# Local-field anisotropy of an fcc (110) face: inversion

**Premises.** A model fcc crystal with cubic edge $a$ has one isotropic point-polarisable unit per lattice point, standing for an atom pair of a diamond-type semiconductor. All units have the same polarisability volume $\alpha'=\alpha/(4\pi\varepsilon_0)$, the face is unrelaxed, the permittivity $\varepsilon>1$ is real, and results are to first order in $a/\lambda$. Axes are $x\parallel[1\bar10]$ and $y\parallel[001]$; time dependence is $e^{-i\omega t}$. At normal incidence from vacuum,
$$Y=\operatorname{Im}\frac{2(r_x-r_y)}{r_x+r_y}.$$

**Data, made for this exercise and rounded.** At $\lambda=$ 1500 nm, $\varepsilon=$ 11.9 ± 0.1 and $Y=$ -7.2 × 10⁻⁴ ± 2 × 10⁻⁵, with independent standard errors. Find $a$ and $\alpha'$.

## Result

Let $u_m^j$ be the local field in layer $m$ divided by its bulk value, for a field along $j$. With $S=\sum_m(u_m^x-u_m^y)$ summed from one face inwards,
$$a=-\frac{\lambda Y}{\sqrt2\,\pi S(\varepsilon)},\qquad \alpha'=\frac{3a^3}{16\pi}\,\frac{\varepsilon-1}{\varepsilon+2}.$$

$\varepsilon$ is varied in the plot of $S(\varepsilon)$, which depends on no other parameter of the model; the vertical line marks the given value, 11.9. The sum rises from zero at $\varepsilon=1$ and flattens as $\varepsilon$ grows, so at fixed $\lambda$ and $Y$ a larger permittivity gives a smaller $a$.

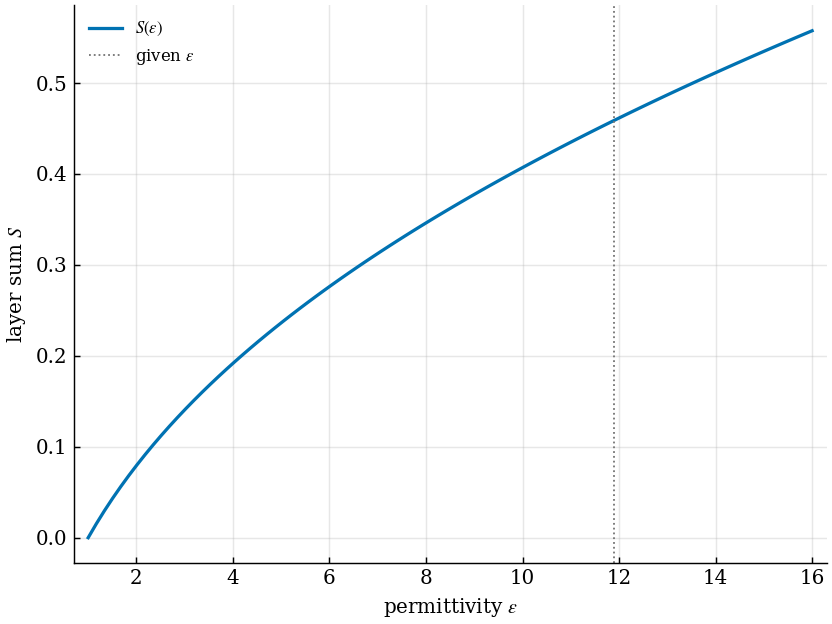

The top-layer ratios are $u_0^x=$ 0.795 and $u_0^y=$ 0.561, and $S=$ 0.459. Hence

- $a=$ 0.530 ± 0.015 nm
- $\alpha'=$ 6.95 ± 0.59 Å³

## Proof

**Plane coupling.** The (110) planes are $d=a/(2\sqrt2)$ apart, have area $A=a^2/\sqrt2$ per unit, and shift by half a cell along both axes from one to the next. Their reciprocal vectors are $\mathbf G=(2\pi/a)(\sqrt2\,k,\,h)$. The laterally varying part of a plane's sum of $1/r$ is $(2\pi/A)\sum_{\mathbf G\ne0}e^{i\mathbf G\cdot\boldsymbol\rho-G|z|}/G$. Differentiating twice along $j$ and dividing by the bulk Lorentz coupling $16\pi/(3a^3)$ gives, for planes $n\ge1$ apart,
$$t_n^j=-\frac{3\sqrt2\,a}{8}\sum_{\mathbf G\neq0}\frac{G_j^2}{G}(-1)^{n(h+k)}e^{-Gnd}.$$
Cubic symmetry makes the bulk total 1, so $t_0^j=1-2\sum_{n\ge1}t_n^j$.

**Layer fields.** The tangential macroscopic field $E$ is continuous. The bulk local field is $(\varepsilon+2)E/3$, of which $(\varepsilon-1)E/3$ comes from the dipoles. With $s=(\varepsilon-1)/3$,
$$(1+s)u_m^j-s\sum_{n}t^j_{|m-n|}u_n^j=1,$$
where $n$ runs over occupied layers. The numbers use a 24-layer slab, couplings up to six planes apart, and half the slab sum for one face.

**Reflection.** The excess sheet susceptibility $\chi_j=(\varepsilon-1)d\sum_m(u_m^j-1)$ carries a current that replaces $\sqrt\varepsilon$ by $\sqrt\varepsilon-2\pi i\chi_j/\lambda$ in $r=(1-\sqrt\varepsilon)/(1+\sqrt\varepsilon)$. Therefore $\delta r_j/r=-4\pi i\chi_j/[\lambda(\varepsilon-1)]$, and
$$Y=-\frac{4\pi d}{\lambda}S.$$
Inserting $d$ gives $a$; Clausius–Mossotti with density $4/a^3$ gives $\alpha'$.

**Errors.** Write the layer equations as $Mu=\mathbf 1$, with $M=I+s(I-t)$ symmetric. Then
$$\frac{d}{ds}\sum_m u_m=-u^T(I-t)u=-\frac1s\sum_m u_m(1-u_m),$$
so
$$S'=\frac{dS}{d\varepsilon}=\frac{1}{\varepsilon-1}\sum_m\left[u_m^y(1-u_m^y)-u_m^x(1-u_m^x)\right].$$
With $g=S'/S$, here 0.0569,
$$\frac{\delta a}{a}=\frac{\delta Y}{Y}-g\,\delta\varepsilon,$$
$$\frac{\delta\alpha'}{\alpha'}=3\frac{\delta Y}{Y}+\left[\frac{3}{(\varepsilon-1)(\varepsilon+2)}-3g\right]\delta\varepsilon.$$
Adding the squares of the independent terms gives the quoted errors. The term in $\delta Y$ is the larger one in both.